# Appendix. Stabilisation and exit yields of chemically activated SiHCl₃

## Problem

Insertion of SiCl₂ into the bond of HCl forms trichlorosilane. The new adduct keeps the energy with which it was formed, so it can dissociate again unless a collision first removes part of that energy. Consider a model of the gas phase in a chlorosilane epitaxy reactor, with H₂ as carrier gas. The reactants carry different chlorine isotopes, $\mathrm{A}=\mathrm{Si}^{35}\mathrm{Cl}_2$ and $\mathrm{B}=\mathrm{H}^{37}\mathrm{Cl}$, so that the energised adduct $\mathrm{X}^*=(\mathrm{SiH}\,{}^{35}\mathrm{Cl}_2\,{}^{37}\mathrm{Cl})^*$ has an exit channel distinct from its entrance channel:

$$
\begin{aligned}
\mathrm{A}+\mathrm{B}&\xrightarrow{\;k_c\;}\mathrm{X}^* &&\text{(association)}\\
\mathrm{X}^*&\xrightarrow{\;k_b\;}\mathrm{A}+\mathrm{B} &&\text{(back dissociation)}\\
\mathrm{X}^*&\xrightarrow{\;k_a\;}\mathrm{Si}^{35}\mathrm{Cl}^{37}\mathrm{Cl}+\mathrm{H}^{35}\mathrm{Cl} &&\text{(exit by chlorine exchange)}\\
\mathrm{X}^*&\xrightarrow{\;w\;}\mathrm{X} &&\text{(stabilisation)}
\end{aligned}
$$

Square brackets denote number densities, and a rate $R$ counts events per unit volume and time. The constant $k_c$ is bimolecular (cm³ s⁻¹), whereas $k_b$, $k_a$ and $w$ are first-order constants (s⁻¹). The model rests on four premises.

1. All energised adducts count as one species, with a single value of each rate constant.
2. The gas is ideal and Maxwellian. The adduct collides as a hard sphere with H₂, whose density is set equal to the total density $n=p/(k_\mathrm{B}T)$, where $k_\mathrm{B}$ is Boltzmann's constant. A fraction $\beta$ of the collisions stabilises the adduct outright, and the others leave it unchanged.
3. The three chlorine atoms of the adduct are equivalent: each leaves with the hydrogen atom at the same rate, whatever its isotope or origin.
4. The reactant densities are constant, the products do not react further, and X is not energised again. The results are therefore initial rates in a gas that contains no products.

The four kinetic parameters in the table are assumed, and the numerical results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 1300 K | given |
| Total pressures $p$ | 1, 10 and 100 kPa | given |
| Mole fraction $x_\mathrm{A}$ | 0.0001 | given |
| Mole fraction $x_\mathrm{B}$ | 0.01 | given |
| Adduct mass $m_\mathrm{X}$ | 135.9 amu | given |
| H₂ mass $m_\mathrm{M}$ | 2.016 amu | given |
| Association constant $k_c$ | 10⁻¹⁴ cm³ s⁻¹ | assumed |
| Back-dissociation constant $k_b$ | 10⁸ s⁻¹ | assumed |
| Collision diameter $d$ of the pair X*, H₂ | 0.4 nm | assumed |
| Stabilising fraction $\beta$ | 0.1 | assumed |

**(a)** Derive the effective bimolecular constants $k_\mathrm{stab}$ and $k_\mathrm{exit}$, defined by $R_\mathrm{stab}=k_\mathrm{stab}[\mathrm{A}][\mathrm{B}]$ and $R_\mathrm{exit}=k_\mathrm{exit}[\mathrm{A}][\mathrm{B}]$.

**(b)** Find $k_a$ and $w$, the pressure at which half of the adducts are stabilised, and the pressure at which stabilisation and exit are equally fast.

**(c)** Evaluate the yields, effective constants and rates at the three pressures. Check that the steady state is reached before the reactants are depleted.

**(d)** Find the pressure limits and the orders of the two rates in pressure, and show how $k_c$ follows from $k_\mathrm{stab}$ and $k_\mathrm{exit}$ at a single pressure.

## Solution

### (a) Effective rate constants

The adduct has one source and three first-order sinks:

$$
\frac{d[\mathrm{X}^*]}{dt}=k_c[\mathrm{A}][\mathrm{B}]-\Gamma\,[\mathrm{X}^*],\qquad \Gamma=w+k_a+k_b. \tag{1}
$$

With constant reactant densities and no adduct at $t=0$, the solution is

$$
[\mathrm{X}^*](t)=\frac{k_c[\mathrm{A}][\mathrm{B}]}{\Gamma}\left(1-e^{-\Gamma t}\right). \tag{2}
$$

For $\Gamma t\gg1$ the density settles at the steady value $k_c[\mathrm{A}][\mathrm{B}]/\Gamma$. Inserting this into $R_\mathrm{stab}=w[\mathrm{X}^*]$ and $R_\mathrm{exit}=k_a[\mathrm{X}^*]$ gives

$$
\boxed{\;k_\mathrm{stab}=k_c\,\frac{w}{w+k_a+k_b},\qquad k_\mathrm{exit}=k_c\,\frac{k_a}{w+k_a+k_b}\;} \tag{3}
$$

The fractions are dimensionless, so both constants have the unit of $k_c$.

These fractions are the yields per adduct formed. An adduct survives to age $t$ with probability $e^{-\Gamma t}$ and is stabilised in the next interval $dt$ with probability $w\,dt$. Integration over all ages, and the same argument for the other two channels, gives

$$
Y_s=\int_0^\infty w\,e^{-\Gamma t}\,dt=\frac{w}{\Gamma},\qquad Y_a=\frac{k_a}{\Gamma},\qquad Y_b=\frac{k_b}{\Gamma}. \tag{4}
$$

The three yields sum to one, and $k_\mathrm{stab}=k_cY_s$, $k_\mathrm{exit}=k_cY_a$.

### (b) Exit constant, stabilisation rate and characteristic pressures

Elimination of HCl with the single ³⁷Cl atom restores the reactants. Elimination with either of the two ³⁵Cl atoms gives the exchange products. By premise 3,

$k_a=2k_b$ = 2.00 × 10⁸ s⁻¹, and $k_a+k_b$ = 3.00 × 10⁸ s⁻¹.

In hard-sphere kinetic theory one adduct undergoes $k_Zn$ collisions per unit time, with

$$
k_Z=\pi d^2\,\bar v,\qquad \bar v=\sqrt{\frac{8k_\mathrm{B}T}{\pi\mu}},\qquad \mu=\frac{m_\mathrm{X}m_\mathrm{M}}{m_\mathrm{X}+m_\mathrm{M}}. \tag{5}
$$

The reduced mass is $\mu$ = 1.99 amu = 3.30 × 10⁻²⁷ kg, and the mean relative speed is $\bar v$ = 3720 m s⁻¹. Hence

$k_Z$ = (5.03 × 10⁻¹⁹ m²)(3720 m s⁻¹) = 1.87 × 10⁻¹⁵ m³ s⁻¹.

By premise 2, the stabilisation rate at fixed temperature is proportional to the pressure:

$$
w=\beta k_Zn=\gamma p,\qquad \gamma=\frac{\beta k_Z}{k_\mathrm{B}T}. \tag{6}
$$

With $k_\mathrm{B}T$ = 1.79 × 10⁻²⁰ J, the coefficient is $\gamma$ = 1.04 × 10⁴ s⁻¹ Pa⁻¹. The yields (4) become

$$
Y_s=\frac{p}{p+p_{1/2}},\qquad Y_a=\frac{k_a}{k_a+k_b}\,\frac{p_{1/2}}{p+p_{1/2}},\qquad p_{1/2}=\frac{k_a+k_b}{\gamma}. \tag{7}
$$

Half of the adducts are stabilised at

$p_{1/2}$ = (3.00 × 10⁸ s⁻¹)/(1.04 × 10⁴ s⁻¹ Pa⁻¹) = **28.8 kPa**.

By Eq. (3), the product ratio is $R_\mathrm{stab}/R_\mathrm{exit}=w/k_a$. The two rates are equal when $w=k_a$, that is, at

$p_\mathrm{eq}=k_a/\gamma=\tfrac23\,p_{1/2}$ = **19.2 kPa**.

### (c) Yields and rates

At 100 kPa the total density is $n$ = 5.57 × 10¹⁸ cm⁻³. The reactant densities are $[\mathrm{A}]=x_\mathrm{A}n$ = 5.57 × 10¹⁴ cm⁻³ and $[\mathrm{B}]=x_\mathrm{B}n$ = 5.57 × 10¹⁶ cm⁻³. Equation (6) gives $w$ = 1.04 × 10⁹ s⁻¹, so $\Gamma$ = 1.34 × 10⁹ s⁻¹. Then

$k_\mathrm{stab}$ = (10⁻¹⁴ cm³ s⁻¹)(1.04 × 10⁹ s⁻¹)/(1.34 × 10⁹ s⁻¹) = **7.77 × 10⁻¹⁵ cm³ s⁻¹**,

$k_\mathrm{exit}$ = (10⁻¹⁴ cm³ s⁻¹)(2.00 × 10⁸ s⁻¹)/(1.34 × 10⁹ s⁻¹) = **1.49 × 10⁻¹⁵ cm³ s⁻¹**.

Multiplication by $[\mathrm{A}][\mathrm{B}]$ = 3.10 × 10³¹ cm⁻⁶ gives the rates. The other two pressures are treated in the same way.

| Quantity | 1 kPa | 10 kPa | 100 kPa |
|---|---|---|---|
| $w$ (s⁻¹) | 1.04 × 10⁷ | 1.04 × 10⁸ | 1.04 × 10⁹ |
| $Y_s$ | 0.0336 | 0.258 | 0.777 |
| $Y_a$ | 0.644 | 0.495 | 0.149 |
| $Y_b$ | 0.322 | 0.247 | 0.0745 |
| $k_\mathrm{stab}$ (cm³ s⁻¹) | 3.36 × 10⁻¹⁶ | 2.58 × 10⁻¹⁵ | 7.77 × 10⁻¹⁵ |
| $k_\mathrm{exit}$ (cm³ s⁻¹) | 6.44 × 10⁻¹⁵ | 4.95 × 10⁻¹⁵ | 1.49 × 10⁻¹⁵ |
| $R_\mathrm{stab}$ (cm⁻³ s⁻¹) | 1.04 × 10¹² | 8.00 × 10¹⁴ | 2.41 × 10¹⁷ |
| $R_\mathrm{exit}$ (cm⁻³ s⁻¹) | 2.00 × 10¹³ | 1.54 × 10¹⁵ | 4.62 × 10¹⁶ |

Exchange is faster than stabilisation at the two lower pressures, which lie below $p_\mathrm{eq}$. Stabilisation is faster at the highest pressure.

The total pressure $p$ is varied on a logarithmic scale in the figure, which shows the three yields of Eq. (4) at $T$ = 1300 K with $k_b$, $d$ and $\beta$ fixed at their assumed values. At low pressure $Y_a$ and $Y_b$ approach $\tfrac23$ and $\tfrac13$, and they keep this ratio as collisions take over and both fall. The rising yield $Y_s$ crosses $Y_a$ at $p_\mathrm{eq}$ = 19.2 kPa, reaches one half at $p_{1/2}$ = 28.8 kPa and tends to one at high pressure.

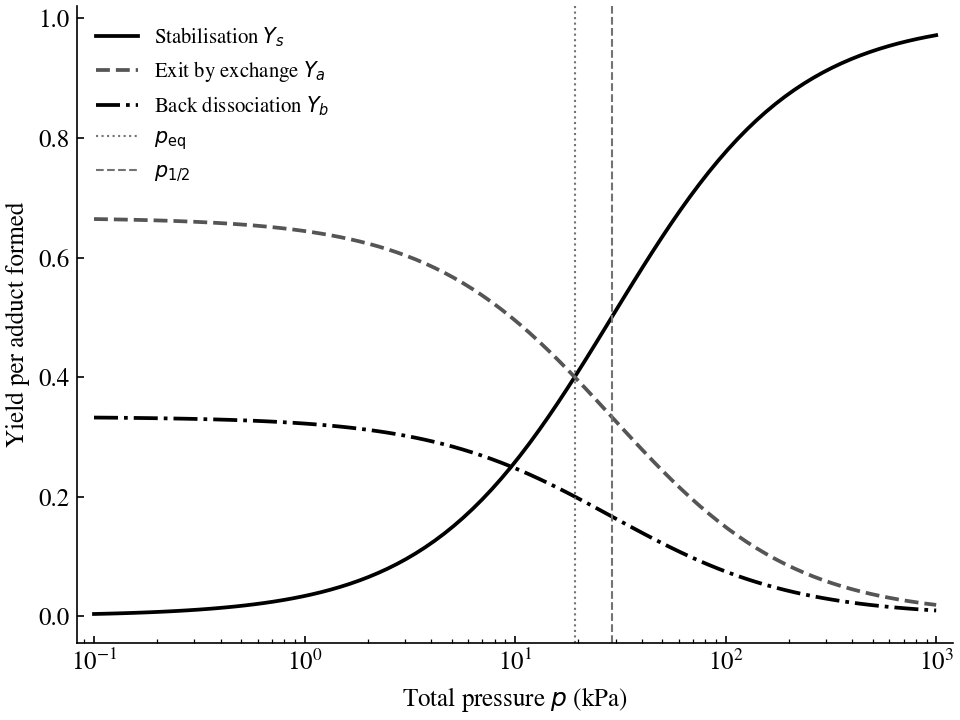

The transient in Eq. (2) decays with the adduct lifetime $1/\Gamma$, which is 3.22 ns at the lowest pressure and 0.745 ns at the highest. During one lifetime, association removes at most the fraction

$$
\varepsilon=\frac{k_c[\mathrm{B}]}{\Gamma}=\frac{k_c\,x_\mathrm{B}}{\beta k_Z}\,Y_s \tag{8}
$$

of the scarcer reactant A. This fraction rises with pressure and reaches 4.15 × 10⁻⁷ at 100 kPa. After ten lifetimes the transient has fallen to $e^{-10}$ of its initial size, while at most a fraction 4.15 × 10⁻⁶ of A has been consumed. The steady state is thus established before the reactants are depleted.

### (d) Pressure dependence and recovery of the association constant

For $p\ll p_{1/2}$, Eq. (3) reduces to

$$
k_\mathrm{stab}\simeq k_0n,\qquad k_0=\frac{k_c\,\beta k_Z}{k_a+k_b},\qquad k_\mathrm{exit}\simeq\frac{k_a}{k_a+k_b}\,k_c=\tfrac23\,k_c. \tag{9}
$$

Stabilisation is then termolecular, with $k_0$ = 6.24 × 10⁻³³ cm⁶ s⁻¹. Exchange is bimolecular, with the limiting constant 6.67 × 10⁻¹⁵ cm³ s⁻¹.

For $p\gg p_{1/2}$,

$$
k_\mathrm{stab}\simeq k_c,\qquad k_\mathrm{exit}\simeq\frac{k_ck_a}{\gamma p}. \tag{10}
$$

Association now limits the formation of stable SiHCl₃, and the exit constant falls as $1/p$.

At fixed temperature and mole fractions, $[\mathrm{A}][\mathrm{B}]\propto p^2$. Equation (7) then gives $R_\mathrm{stab}\propto p^3/(p+p_{1/2})$ and $R_\mathrm{exit}\propto p^2/(p+p_{1/2})$, so the local orders in total pressure are

$$
\frac{d\ln R_\mathrm{stab}}{d\ln p}=3-Y_s,\qquad \frac{d\ln R_\mathrm{exit}}{d\ln p}=2-Y_s. \tag{11}
$$

The order of stabilisation falls from 2.97 at 1 kPa to 2.22 at 100 kPa. The order of exchange is lower by one at each pressure.

Finally, $Y_b=(k_b/k_a)Y_a$ by Eq. (4). Multiplying $Y_s+Y_a+Y_b=1$ by $k_c$ therefore gives

$$
k_c=k_\mathrm{stab}+\left(1+\frac{k_b}{k_a}\right)k_\mathrm{exit}=k_\mathrm{stab}+\tfrac32\,k_\mathrm{exit}. \tag{12}
$$

At 1 kPa the right-hand side is 3.36 × 10⁻¹⁶ cm³ s⁻¹ + 9.66 × 10⁻¹⁵ cm³ s⁻¹ = 1.00 × 10⁻¹⁴ cm³ s⁻¹, which is the assumed $k_c$. Equation (12) contains neither $\beta$ nor $d$. Within the four premises, the two product channels together thus determine the high-pressure limit of $k_\mathrm{stab}$, even at a pressure where the stabilised share of the adducts is 3.36 %.